# Best feed ratio for a compound film: SiC with carbon as a second solid

## Premises and the one-reaction rule

The system is closed and at fixed $T$ and $P$. The gas is ideal. Each solid is pure and has unit activity when present. Amounts are counted per mole of reactants A + B fed: $x$ is the amount of A fed, $D$ the amount of diluent fed, $n$ the total amount of gas, and $y_i=n_i/n$. Equilibrium constants refer to the standard pressure $P^\circ$, and $p=P/P^\circ$.

**Rule.** Let $a\,\mathrm{A(g)}+b\,\mathrm{B(g)}=\text{solid}+z\,\mathrm{Z(g)}$, with positive coefficients, be the sole reaction, and let the feed contain no Z. Then the equilibrium amount $\xi$ of solid is greatest at the feed ratio A:B $=a:b$, whatever the constant $K$.

**Proof.** The balances are $n_A=x-a\xi$, $n_B=1-x-b\xi$, $n_Z=z\xi$ and $n=1+D+(z-a-b)\xi$. At equilibrium

$$\ln K=z\ln n_Z-a\ln n_A-b\ln n_B+(z-a-b)\ln\frac pn .$$

Differentiate with respect to $x$:

$$\left[\frac{a^2}{n_A}+\frac{b^2}{n_B}+\frac{z^2}{n_Z}-\frac{(z-a-b)^2}{n}\right]\frac{d\xi}{dx}=\frac{a-(a+b)x}{n_An_B}.\tag{1}$$

By the Cauchy–Schwarz inequality the first three terms sum to at least $(a+b+z)^2/n$, so the bracket is positive. Hence $\xi$ rises up to $x=a/(a+b)$ and falls beyond it.

**Model.** Take A = SiCl₄ and B = CH₄ at 1500 K, with $P$ = 100 kPa, $P^\circ$ = 100 kPa and $D$ = 2 of hydrogen. The model admits the gases SiCl₄, CH₄, HCl and H₂ and the solids SiC and carbon. Two independent reactions connect them:

$$\mathrm{SiCl_4+CH_4=SiC(s)+4\,HCl},\tag{R1}$$

$$\mathrm{CH_4=C(s)+2\,H_2}.\tag{R2}$$

Their constants are assumed: $K_1$ = 1000 and $K_2$ = 400. All numbers below are therefore the model's. Sought: the feed that gives the most SiC, and that amount.

## A wrong attempt

**Line 1.** The film forms by (R1), so $a=b=1$ and $z=4$.

**Line 2.** Hydrogen does not occur in (R1), so it is a mere diluent, and all methane consumed ends in SiC:

$$n_A=x-\xi,\qquad n_B=1-x-\xi,\qquad n=1+D+2\xi .$$

**Line 3.** By the rule, the best feed is $x=1/2$.

**Line 4.** There $n_A=n_B=\tfrac12-\xi$, and the square root of the mass-action law reads

$$16\,p\,\xi^2=\sqrt{K_1}\,\left(\tfrac12-\xi\right)(1+D+2\xi).$$

The positive root is $\xi_0$ = 0.471.

**Wrong answer:** feed SiCl₄:CH₄ = 1:1 and obtain the maximum, 0.471 mol of carbon-free SiC per mole of reactants.

## The symptom

A solid may be absent at equilibrium provided that the activity the gas imposes on it does not exceed 1. For a state without carbon, (R2) gives the carbon activity

$$\alpha=\frac{K_2\,y_B}{p\,y_{\mathrm{H_2}}^2}=\frac{K_2\,n_B\,n}{p\,D^2}.\tag{2}$$

The state of line 4 has $n_B$ = 0.0285 and $n$ = 3.94, so $\alpha$ = 11.2. The gas is supersaturated in carbon. The reaction Gibbs energy of (R2) is $-RT\ln\alpha$ = −30.2 kJ/mol. Depositing carbon lowers $G$, so this state is not the equilibrium.

## The faulty line

Line 2 sets the extent $\eta$ of (R2) to zero without a test. With $\eta>0$, methane has a second sink and hydrogen is a product whose amount varies with the feed. The one-reaction premise of (1) is lost, and lines 3 and 4 fall with it.

## Mended derivation

**Balances.** With both reactions, $n_{\mathrm{HCl}}=4\xi$ and

$$n_A=x-\xi,\quad n_B=1-x-\xi-\eta,\quad n_{\mathrm{H_2}}=D+2\eta,\quad n=1+D+2\xi+\eta .$$

When both solids are present,

$$K_1=\frac{(4\xi)^4p^2}{n_An_Bn^2},\qquad K_2=\frac{n_{\mathrm{H_2}}^2\,p}{n_Bn}.\tag{3}$$

Their quotient is free of $n_B$:

$$K_3\equiv\frac{K_1}{K_2}=\frac{(4\xi)^4p}{n_A\,n_{\mathrm{H_2}}^2\,n}.\tag{4}$$

When carbon is absent, the first of equations (3) holds with $\eta=0$, and $\alpha\le1$ replaces the second.

**Slope with two solids.** Differentiate the logarithms of (3), with primes for $d/dx$:

$$h_{11}\xi'+h_{12}\eta'=\frac1{n_A}-\frac1{n_B},\qquad h_{12}\xi'+h_{22}\eta'=-\frac1{n_B},$$

$$h_{11}=\frac4\xi+\frac1{n_A}+\frac1{n_B}-\frac4n,\quad h_{12}=\frac1{n_B}-\frac2n,\quad h_{22}=\frac4{n_{\mathrm{H_2}}}+\frac1{n_B}-\frac1n .$$

The matrix $h$ is the Hessian of $G/RT$ in $(\xi,\eta)$. Its quadratic form is $\sum_i(\delta n_i)^2/n_i-(\sum_i\delta n_i)^2/n$, summed over the gases. By Cauchy–Schwarz this is positive unless all $\delta n_i/n_i$ are equal. SiCl₄ and HCl change in opposite directions, so equality requires $\delta\xi=0$ and then $\delta\eta=0$.

Thus $G$ is strictly convex and $\det h>0$. The equilibrium is unique, and it contains carbon precisely when the one-reaction state has $\alpha>1$. Cramer's rule gives

$$\xi'=\frac{S}{n_An_B\det h},\qquad S=1-y_A-y_B-\frac{4(n_A-n_B)}{n_{\mathrm{H_2}}}.\tag{5}$$

At $x=1/2$, equations (3) give $\xi$ = 0.384 and $\eta$ = 0.113. Then (5) gives $\xi'$ = 0.320. The slope is positive, so the stoichiometric feed is not the maximum.

**Carbon boundary.** At the edge of the two-solid field, (3) and (4) hold with $\eta=0$:

$$n_A=\frac{(4\xi)^4p}{K_3D^2n},\qquad n_B=\frac{D^2p}{K_2n}.$$

Insert these in $n_A+n_B=1-2\xi$:

$$(1-2\xi)(1+D+2\xi)=p\left[\frac{(4\xi)^4}{K_3D^2}+\frac{D^2}{K_2}\right].\tag{6}$$

For $\xi>0$ the left side falls and the right side rises, so there is a single root, $\xi_b$ = 0.407. The corresponding feed is $x_b=\xi_b+n_A$ = 0.591.

Since $\alpha>1$ at $x=1/2$ and $\alpha\to0$ as $x\to1$, the deposit is SiC + C for $x<x_b$ and SiC alone for $x>x_b$.

**Location of the maximum.**

- For $x>x_b$, (R1) is the sole reaction and (1) applies. Because $x_b>1/2$, $\xi$ falls with $x$ throughout this field.
- For $x<x_b$, use $1-y_A-y_B>y_{\mathrm{H_2}}$ and $n_B>0$ in (5), and eliminate $n_A$ with (4):

$$S>y_{\mathrm{H_2}}\left[1-\frac{4p}{K_3}\left(\frac{4\xi}{n_{\mathrm{H_2}}}\right)^4\right].$$

As $n_{\mathrm{H_2}}\ge D$, the slope is positive wherever

$$\xi<\xi^*=\frac D4\left(\frac{K_3}{4p}\right)^{1/4}.$$

Here $\xi^*$ = 0.445, which exceeds $\xi_b$. As $x$ decreases from $x_b$, $\xi$ therefore falls and stays below $\xi^*$.

**Result.** The model's yield peaks in a kink on the carbon boundary, at SiCl₄:CH₄ = 1.44:1, with 0.407 mol of SiC per mole of reactants. Through (6), this ratio depends on $K_1$, $K_2$, $D$ and $p$.

How does carbon move the best feed away from 1:1? The plot shows the equilibrium amounts of SiC and carbon against $x$, together with the SiC that (R1) alone would give, for $K_1$ = 1000, $K_2$ = 400, $D$ = 2 and $p$ = 1. The one-reaction curve peaks at $x=1/2$, but there carbon takes part of the methane, and the equilibrium yield lies lower and keeps rising until the carbon vanishes at $x_b$ = 0.591, where it joins the falling branch of that curve in a kink.

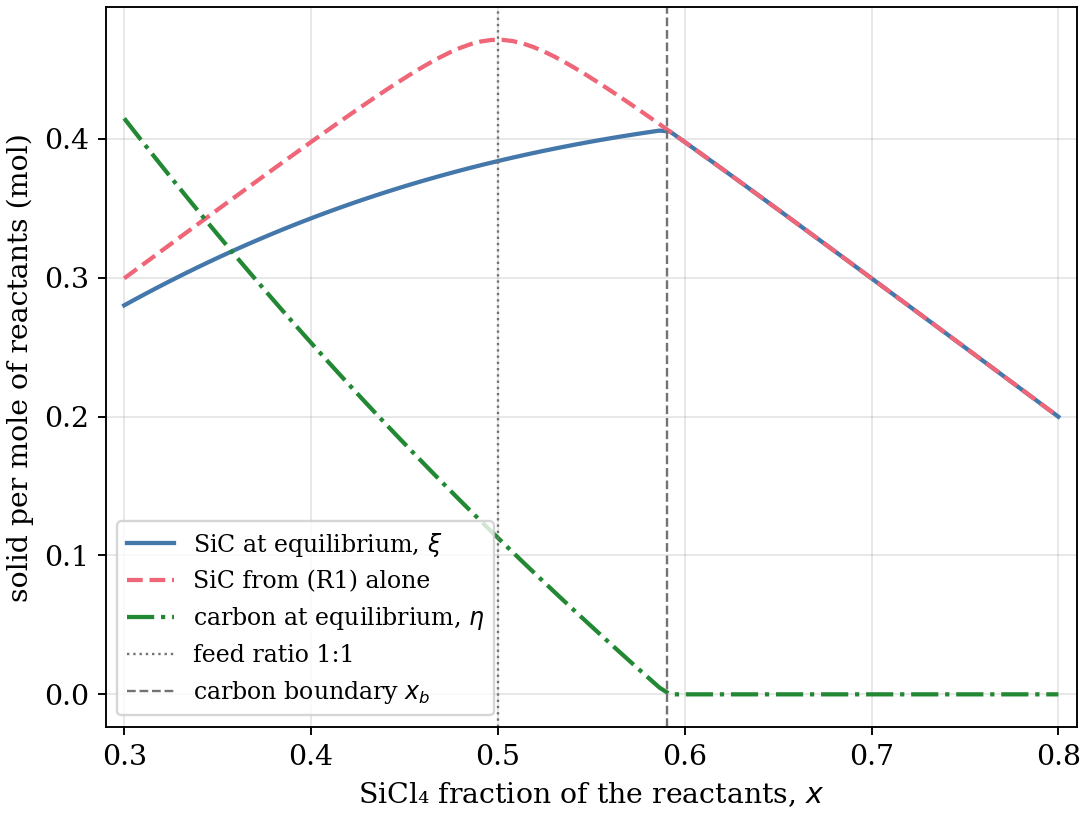

## Size of the error

| $x$ | $\xi$, (R1) alone | $\alpha$ of that state | $\xi$, equilibrium | $\eta$, equilibrium | Deposit |
|---|---|---|---|---|---|
| 0.4 | 0.398 | 76.7 | 0.343 | 0.253 | SiC + C |
| 1/2 | 0.471 | 11.2 | 0.384 | 0.113 | SiC + C |
| 0.591 | 0.407 | 1 | 0.407 | 0 | SiC, at the boundary |
| 0.7 | 0.300 | 0.143 | 0.300 | 0 | SiC |

- **Feed.** The best ratio is 1.44:1, not 1:1. It gives 5.9 % more SiC than the stoichiometric feed.
- **Yield.** The claimed amount is 23 % above the equilibrium amount at 1:1, and 16 % above the greatest amount that any feed gives.
- **Purity.** At 1:1, free carbon makes up $\eta/(\xi+\eta)$ = 23 mol % of the supposedly carbon-free deposit. Its amount, 0.113, exceeds the methane left over in line 4, 0.0285: removing methane by (R2) drives (R1) backwards.

**The direction of the shift depends on the diluent.** With argon in place of hydrogen, $n_{\mathrm{H_2}}=2\eta$. The carbon activity diverges as $\eta\to0$, so carbon forms at every mixed feed. Equation (5) keeps its form. At $x=1/2$, where $n_A-n_B=\eta$, it gives $S=-1-y_A-y_B<0$, and the yield then rises towards the methane-rich side.